Appendix. Band filling by a shallow donor in a supercell: limits and scaling

1. Premises and result

A neutral shallow donor is modelled as a positively charged core and one electron in the conduction band of the host. The supercell has volume W and contains one donor, so the electron density is n = 1/W. The band has a single minimum at energy E_c and the dispersion E = E_c + ε, with ε = ħ²k²/(2m*). The two spin directions are equally occupied, the temperature is zero, and sums over wave vectors are replaced by integrals. The donor does not alter the dispersion. The dilute reference places the electron at E_c. Energies of band states are measured from E_c, and L = W^(1/3) is the cell length whatever the cell's shape.

Occupied states fill a sphere of radius k_F. Counting them with both spins gives

2 W/(2π)³ · (4π/3) k_F³ = 1, hence k_F = (3π²/W)^(1/3).

The energy per cell relative to the reference is the integral over the same sphere:

Δ = 2 W/(2π)³ ∫₀^k_F 4πk² · ħ²k²/(2m*) dk = W ħ² k_F⁵/(10π² m*).

Replacing W k_F³ by 3π² yields

Δ = (3/5) ε_F, with ε_F = ħ²/(2m*) · (3π²/W)^(2/3).

Since W = L³, the error has the form

Δ = C ħ²/(2m*L²), with C = (3/5)(3π²)^(2/3) = 5.742.

It falls as the inverse square of the cell length and as the inverse 2/3 power of the number of atoms at fixed volume per atom.

The error also displaces the computed donor level. Let E(+) be the energy of the cell with an empty conduction band and E(0) that of the neutral cell. In this model E(0) = E(+) + E_c + Δ. The charge states have equal formation energy at the electron chemical potential μ that satisfies E(+) + μ = E(0). The level (+/0) therefore lies at μ = E_c + Δ, above the band minimum by the full filling energy. Subtracting Δ from E(0) returns it to E_c.

2. Dimensional analysis

The parabolic model contains ħ, m* and W. The one energy they form, up to a number, is ħ²/(m*W^(2/3)). Dimensional analysis thus fixes both exponents, while the state count fixes C. There is no internal length, and the parabolic result has no crossover in W or m*.

Each further ingredient adds one dimensionless group:

a = αε_F for a nonparabolicity coefficient α;
t = k_BT/ε_F for Fermi–Dirac smearing at electronic temperature T;
ζ for the spin polarisation, from 0 to 1;
N for the number of mesh points along each reciprocal axis;
L/a_B for a hydrogenic donor radius a_B;
r for the ratio of longitudinal to transverse mass.

Sections 4 to 9 vary one group at a time and leave the others at the values of Section 1. A crossover is defined as the point at which two limiting forms are equal, unless another criterion is stated.

3. Numbers for the supercell

The setting is neutral Si on a Ga site in a β-Ga₂O₃ cell of 160 atoms. The model takes an assumed volume of 10.5 Å³ per atom and an assumed isotropic mass m* = 0.28 m_e, where m_e is the free-electron mass. The results below belong to this model. They are

W = 1680 Å³ and L = 11.9 Å;
n = 5.95 × 10²⁰ cm⁻³;
k_F = 0.260 Å⁻¹;
ε_F = 0.922 eV;
Δ = 0.553 eV.

A target error δ requires the number of atoms to grow by the factor (Δ/δ)^(3/2). For δ = 10 meV the parabolic model needs 6.58 × 10⁴ atoms in the cell. The inverse-square law in length thus becomes a steep demand on atom count: halving the error multiplies the count by 2^(3/2).

4. Nonparabolicity: small and large a

Let the band obey E(1 + αE) = ε, where E is now measured from E_c and α is positive. The positive root is

E = [√(1 + 4αε) − 1]/(2α).

The filled sphere in k is unchanged, because the state count does not involve the energy. With x = k/k_F, the filling energy is

Δ_α = ε_F ∫₀¹ 3x² [√(1 + 4ax²) − 1]/(2a) dx.

For a ≪ 1, the square root gives E = ε − αε² + …, and the averages of x² and x⁴ over the sphere are 3/5 and 3/7. Hence

Δ_α = (3/5) ε_F [1 − (5/7) a + …].

The correction is negative and its absolute size falls as L⁻⁴.

For a ≫ 1, the root becomes E = √(ε/α) − 1/(2α) + …. The average of x is 3/4, so

Δ_α = (3/4) √(ε_F/α) − 1/(2α) + ….

The leading law in this regime is L⁻¹. Equating the two leading forms gives √a = 5/4, or a = 25/16.

With an assumed α = 0.1 eV⁻¹, the supercell of Section 3 has a = 0.0922, below the crossover. The full integral gives Δ_α = 0.521 eV, and the first-order form gives 0.517 eV. At fixed volume per atom, the crossover corresponds to 2.29 atoms per cell.

This correction sets the leading remainder of an L⁻² extrapolation. Let cells of lengths L and sL have filling energies Δ₁ and Δ₂. The combination

Δ_ext = (s²Δ₂ − Δ₁)/(s² − 1)

cancels any L⁻² term. A term Q at length L that scales as L⁻⁴ leaves −Q/s². Here Q = −(3/7)αε_F², so the leading remainder is +(3/7)αε_F²/s², with ε_F taken in the smaller cell. For s = 2 this is 9.10 meV, while the full integrals leave 7.73 meV.

The following rows compare the parabolic and nonparabolic energies for cells scaled in length by 1, 2 and 3.

Atoms | L (Å) | Δ (eV) | Δ_α (eV)
160 | 11.9 | 0.553 | 0.521
1280 | 23.8 | 0.138 | 0.136
4320 | 35.7 | 0.0614 | 0.0610

5. Smearing: small and large t

Fermi–Dirac occupations now replace the sharp sphere in the parabolic band. Let U be the mean band energy of the electron and F = U − TS its free energy, where S is the electronic entropy. The number of electrons is fixed.

For t ≪ 1, the Sommerfeld expansion of the number condition gives the chemical potential relative to E_c as

μ_c = ε_F [1 − π²t²/12 + …].

Inserting this into the energy integral gives

U = Δ [1 + (5π²/12)t² + …].

At fixed volume and number, dU = T dS. A quadratic increase of U by bT² therefore gives S = 2bT and F = Δ − bT². Thus

F = Δ [1 − (5π²/12)t² + …].

The average (U + F)/2 has no quadratic term. Because t grows as L² at fixed T, the absolute quadratic shift Δt² also grows as L² within this regime.

For t ≫ 1, let z = exp(μ_c/k_BT). The expansions in z are

number per cell ∝ z − z²/2^(3/2) + …;
U per cell ∝ (3/2)k_BT [z − z²/2^(5/2) + …].

Their ratio gives U = (3/2)k_BT[1 + z/2^(5/2) + …]. The number condition gives z = 4/(3√π) · t^(−3/2) to leading order, and therefore

U = (3/2)k_BT {1 + t^(−3/2)/[3√(2π)] + …}.

At fixed T the correction falls as L⁻³, and U tends to the constant (3/2)k_BT. The order of limits matters: zero temperature followed by infinite volume gives zero, while infinite volume at fixed T gives (3/2)k_BT.

The leading forms meet when (3/5)ε_F = (3/2)k_BT, or t = 2/5. For a given smearing k_BT = 50 meV, the supercell has t = 0.0543, below this crossover. The quadratic term raises U by 6.69 meV and lowers F by the same amount. At this smearing the crossover length is 32.3 Å.

6. Spin polarisation: ζ near 0 and near 1

The densities of the two spins are n(1 + ζ)/2 and n(1 − ζ)/2. Each spin has its own Fermi sphere, and its energy density is proportional to its density to the power 5/3. The ratio to the unpolarised filling energy is

Δ_ζ/Δ = ½[(1 + ζ)^(5/3) + (1 − ζ)^(5/3)].

Expansion near ζ = 0 gives 1 + (5/9)ζ² + …. Near full polarisation it gives

Δ_ζ/Δ = 2^(2/3)[1 − (5/6)(1 − ζ) + …].

These forms, with their corrections retained, meet at ζ = 0.885 in the interval from 0 to 1. Full polarisation in the supercell gives Δ_ζ = 0.878 eV. The spin factor changes the amplitude at fixed ζ and leaves the L⁻² law unchanged. These are band energies, with no exchange energy added.

7. Wave-vector mesh: small and large N

For the mesh analysis the model cell is a cube of side L. The N × N × N Monkhorst–Pack set has spacing h = 2π/(NL). It includes the zone centre for odd N and straddles it for even N. Bands folded into the first zone are counted at their wave vectors in the extended zone. The occupations f obey Σf = N³/2 for one spin, with 0 ≤ f ≤ 1, and the lowest states are filled first. A partly filled shell shares its occupation equally.

Write the sampled energy as Δ_N = C_N ħ²/(2m*L²). For N = 1 the electron occupies the minimum at the zone centre, so C₁ = 0. A calculation with that single point contains no band-filling energy in this model, and subtracting Δ from it would introduce an error of −Δ.

For N = 2, all eight lowest points have components ±π/(2L), so C₂ = 3π²/4. For N = 3, the centre and its 6 nearest mesh points are full, and the remaining occupation 13/2 lies on the next 12 points. For N = 4, the lowest 8 and the next 24 points are full. The resulting energies are:

N | C_N | Δ_N/Δ | Δ_N (eV)
1 | 0 | 0 | 0
2 | 7.40 | 1.29 | 0.713
3 | 6.17 | 1.08 | 0.594
4 | 5.55 | 0.967 | 0.535

The errors at N = 3 and N = 4 have opposite signs.

At large N, assign each mesh point a cube of side h centred on it. The mean of k² over a cube exceeds its central value by h²/4. Spread each occupation uniformly over its cube. Among all such densities between 0 and 1 with the same total, the filled sphere has the lowest mean k². Therefore

C_N ≥ C − π²/N².

An upper bound follows from trial occupations equal to the fraction of each cube inside the Fermi sphere. Cubes wholly inside contribute a nonpositive error. Cubes cut by the surface contain at most a fraction 3√3h/k_F of the sphere's volume. In them, the central k² exceeds the local k² by at most (√3h/2)(2k_F + √3h/2). The product of these bounds is 9h² plus a term of order h³/k_F. Since the lowest filling cannot exceed the trial energy,

C_N ≤ C + 36π²/N² + O(N⁻³).

The absolute value of the sampling error is thus bounded by a term of order N⁻² at large N. A geometrical crossover is h = k_F, which occurs at N = 2π/(3π²)^(1/3) = 2.03. At fixed h the lower allowance ħ²h²/(8m*) is independent of L, whereas Δ falls as L⁻². Relative to Δ this allowance grows as L².

8. Bound reference: small and large L/a_B

The dilute reference can instead be a hydrogenic donor level. For a dielectric constant ε_r, the Coulomb radius and binding energy are

a_B = 4πε₀ε_rħ²/(m*e²) and R* = ħ²/(2m*a_B²).

Keep the electron of the supercell in the rigid band and place the isolated level at E_c − R*. The energy difference is then

Δ_b = Δ + R* = R*[1 + C(a_B/L)²].

For L ≪ √C a_B, it is Δ[1 + L²/(C a_B²)], with Δ as the leading term. For L ≫ √C a_B, it tends to R*, with a correction C R*(a_B/L)². The two leading terms are equal at L = √C a_B. Band filling alone therefore vanishes at large L, while the difference from a separately bound electron does not.

The dielectric constant of Ga₂O₃ along a* is 10.2 at room temperature (Gopalan 2020). Taken as isotropic in the model, it gives a_B = 19.3 Å and R* = 36.6 meV. The crossover length is 46.2 Å, corresponding to 9390 atoms. The supercell lies below it, with Δ/R* = 15.1.

The curve of Δ_b follows the falling line of Δ in small cells and levels off at R* in large ones. The figure shows these energies against the cell length L, with m* = 0.28 m_e and ε_r = 10.2 held fixed. At the crossover length of 46.2 Å, Δ equals R* and Δ_b is twice as large as either.

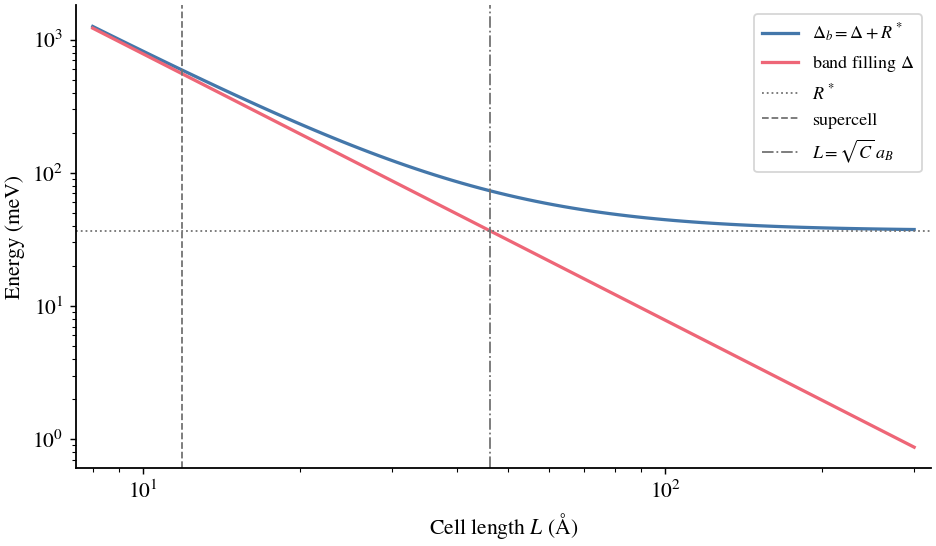

9. Mass anisotropy

Let the transverse mass be m* and the longitudinal mass rm*. A surface of constant energy is a spheroid whose longitudinal semiaxis is larger by √r than the transverse one. Its volume at fixed energy is multiplied by √r. To hold the same number of states, the Fermi energy must scale as r^(−1/3). The ratio of mean energy to Fermi energy remains 3/5, because the mapping to a sphere multiplies all volume elements equally. Thus

Δ_r = Δ r^(−1/3).

For r = 1 + η with |η| ≪ 1, the leading correction is Δ_r = Δ(1 − η/3 + …). As r → ∞ at fixed transverse mass, Δ_r tends to zero; as r → 0, it diverges as r^(−1/3). This power law has no intrinsic crossover. An equivalent isotropic mass is the geometric mean of the three principal masses.

10. Crossover summary

Group | Crossover | Value in the supercell
αε_F | 25/16 | 0.0922
k_BT/ε_F | 2/5 | 0.0543
L/a_B | √C = 2.40 | 0.617

In all three rows the supercell lies on the side where the zero-temperature parabolic filling energy is the leading term. The correction to subtract from a neutral-cell energy is Δ under the premises of Section 1, Δ_α for the nonparabolic band, and Δ_N when the energy was sampled on the mesh of Section 7.